\section*{Crosstalk in a Benes fabric: do the leaks add in power?}

\subsection*{Model and result}

A Benes network with $N=2^m$ ports, $m\ge 1$, is built recursively. An input column and an output column of $N/2$ two-by-two switches enclose two networks of size $N/2$; each outer switch has one link to each of them. For $N=2$ the network is one switch. Hence $s(N)=s(N/2)+2$ with $s(2)=1$, and
\begin{equation}
s=2m-1,\qquad \text{number of switches}=\frac{sN}{2}.
\end{equation}

Every permutation can be routed. Join two requests if they share an input switch, and again if they share an output switch. Each request has one join of each kind, so the joins form even cycles. Two colours can alternate around each cycle; each colour goes to one inner network. Induction on $m$ finishes the proof.

Premises for the crosstalk:
\begin{itemize}
\item Switches are lossless and reflection-free. In both states (bar and cross) the intended amplitude is $\sqrt{1-x}$ and the leaked amplitude is $i\sqrt{x}$.
\item All $N$ inputs carry equal power, in one polarisation, from mutually independent lasers with identical spectra.
\item $C$ is the time-averaged power from unwanted inputs at an output, divided by that from the wanted input.
\end{itemize}

Trace the wanted path back from its output. A path with one leak departs from it at one of the $s$ switches, then follows the partner signal of that switch back to its input. There are $s$ such paths, each with power $x$ to lowest order. If powers add,
\begin{equation}
C_{\rm inc}=s\,x .
\label{eq:inc}
\end{equation}

\subsection*{Where the assumption enters}

The step ``powers add'' is the assumption. Independent lasers justify it for leaks from different inputs. They do not justify it when the same partner is met at two switches: its two leaks come from one laser and interfere.

Let $p_k$ be the partner at stage $k$. Let $\delta_{kl}$ be the phase difference between the leak paths of stages $k$ and $l$, and $|\gamma_{kl}|$ the laser's degree of coherence at their delay difference. Adding fields for each laser, then powers over lasers, gives
\begin{equation}
C=x\Big[s+2\sum_{k<l,\;p_k=p_l}|\gamma_{kl}|\cos\delta_{kl}\Big]+O(x^{3/2}).
\label{eq:gen}
\end{equation}
The wanted signal does not alter this order. One leak puts it on its partner's path, so a second route to its own output needs at least two leaks. Its relative field change is $O(x)$.

The correction is of the same order in $x$ as \eqref{eq:inc}. A smaller leak does not reduce its relative size.

\subsection*{The $4\times4$ fabric}

Here $m=2$, $s=3$, with 6 switches. The middle column has an upper and a lower switch. Two signals sharing an input switch pass through different middle switches. Two cases follow.

\textbf{Split.} The two signals leave by different output switches. The three partners are then three different signals, and $C=3x$ to first order, whatever the phases.

\textbf{Paired.} The two signals also share an output switch. They meet at stages 1 and 3. This holds for $2\cdot2\cdot2=8$ of the 24 permutations. Rerouting cannot avoid it, since the shared switches are fixed by the ports.

Take the paired case with all switches in the bar state, and look at output 1. Let $\delta$ be the phase of the lower middle route relative to the upper one, and $t=\sqrt{1-x}$. Each input reaches the output by two routes. Up to a common phase, the amplitudes are
\begin{align}
a_1&=t\,(t^2-x\,e^{i\delta}), & a_2&=i\sqrt{x}\,t^2(1+e^{i\delta}),\nonumber\\
a_3&=i\sqrt{x}\,(t^2-x\,e^{i\delta}), & a_4&=-x\,t\,(1+e^{i\delta}).
\end{align}
Input 2 shows the effect: its two single leaks have equal size and add as fields.

For finite coherence, let every lower route lag the upper one by the same delay $\tau$. Time averaging replaces $\cos\delta$ by $g=|\gamma(\tau)|\cos\delta$. The wanted power is
\begin{equation}
P_1=(1-x)\big[(1-x)^2+x^2-2x(1-x)\,g\big].
\end{equation}
Since the lasers have identical spectra, $g$ is the same for all four inputs, and the four averaged powers sum to 1. Hence
\begin{equation}
C=\frac{1}{P_1}-1=x\,(3+2g)+O(x^2).
\label{eq:four}
\end{equation}
The first correction is therefore
\begin{equation}
\Delta C=2x\,|\gamma|\cos\delta,\qquad
\frac{\Delta C}{C_{\rm inc}}=\frac{2}{3}\,|\gamma|\cos\delta .
\end{equation}
Over a uniformly distributed $\delta$ its mean is zero and its relative rms value is $\sqrt2\,|\gamma|/3$. So $3x$ is the first-order phase average, even for coherent light.

\subsection*{Is the light coherent enough?}

Take a Lorentzian laser line of full width $\Delta\nu$ at half maximum. Its Fourier transform gives
\begin{equation}
|\gamma(\tau)|=e^{-\pi\Delta\nu|\tau|},\qquad \tau=\frac{n_g\,\Delta L}{c}.
\end{equation}
For a model thin-film lithium niobate fabric, assume a group index $n_g=2.2$, a length difference $\Delta L=1$ mm between the middle routes, and a linewidth $\Delta\nu=1$ MHz. Then $\tau=7.34$ ps and $|\gamma|=0.99998$. The incoherent assumption fails in this model.

To reduce $|\gamma|$ to $1/10$ at the same linewidth, the length difference would have to be
\begin{equation}
\Delta L_{10}=\frac{c\ln 10}{\pi n_g\Delta\nu}=99.9\ \text{m}.
\end{equation}

The step ``powers add'' is tested here for a paired permutation of the $4\times4$ fabric: the first-order ratio $C/C_{\rm inc}$ is plotted against $\Delta L$ for $\delta$ held at $0$ and at $\pi$, with $n_g=2.2$ and $\Delta\nu=1$ MHz. At the model's $\Delta L=1$ mm the two curves are almost fully separated. By $\Delta L_{10}$ most of the separation is gone, and beyond it both curves approach the incoherent value.

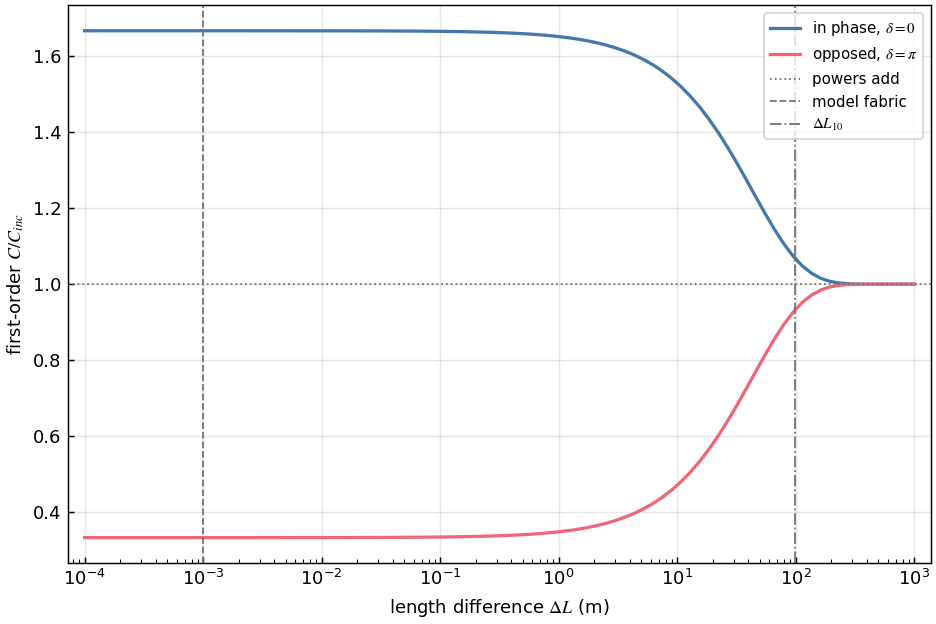

\subsection*{Size of the correction}

Read the given crosstalk of $-22$ dB as the leak of one switch, $x=10^{-22/10}$, or $0.631$\,\%. Equation \eqref{eq:inc} gives $C_{\rm inc}=1.89$\,\%, or $-17.23$ dB. For a paired permutation:

\begin{center}
\begin{tabular}{lccc}
$\delta$ & $\Delta C/C_{\rm inc}$ & $x(3+2g)$ in dB & $1/P_1-1$ in dB\\ \hline
$0$ & $0.667$ & $-15.01$ & $-14.92$\\
$\pi/2$ & $0$ & $-17.23$ & $-17.18$\\
$\pi$ & $-0.667$ & $-22.00$ & $-21.97$
\end{tabular}
\end{center}

\begin{itemize}
\item In-phase leaks raise the crosstalk by $2.22$ dB above the incoherent value; opposed leaks lower it by $4.77$ dB.
\item The terms beyond first order change the tabulated levels by at most $0.09$ dB. The interference term dominates them at $\delta=0$ and $\delta=\pi$.
\item With constant $n_g$ and $x$, tuning all lasers together by $1/(2\tau)=68.1$ GHz shifts $\delta$ by $\pi$. For a paired permutation this turns $\Delta C$ into $-\Delta C$.
\end{itemize}

A crosstalk budget that must hold for every permutation and every phase therefore uses $5x$ to first order, in place of $3x$, when $|\gamma|\to1$.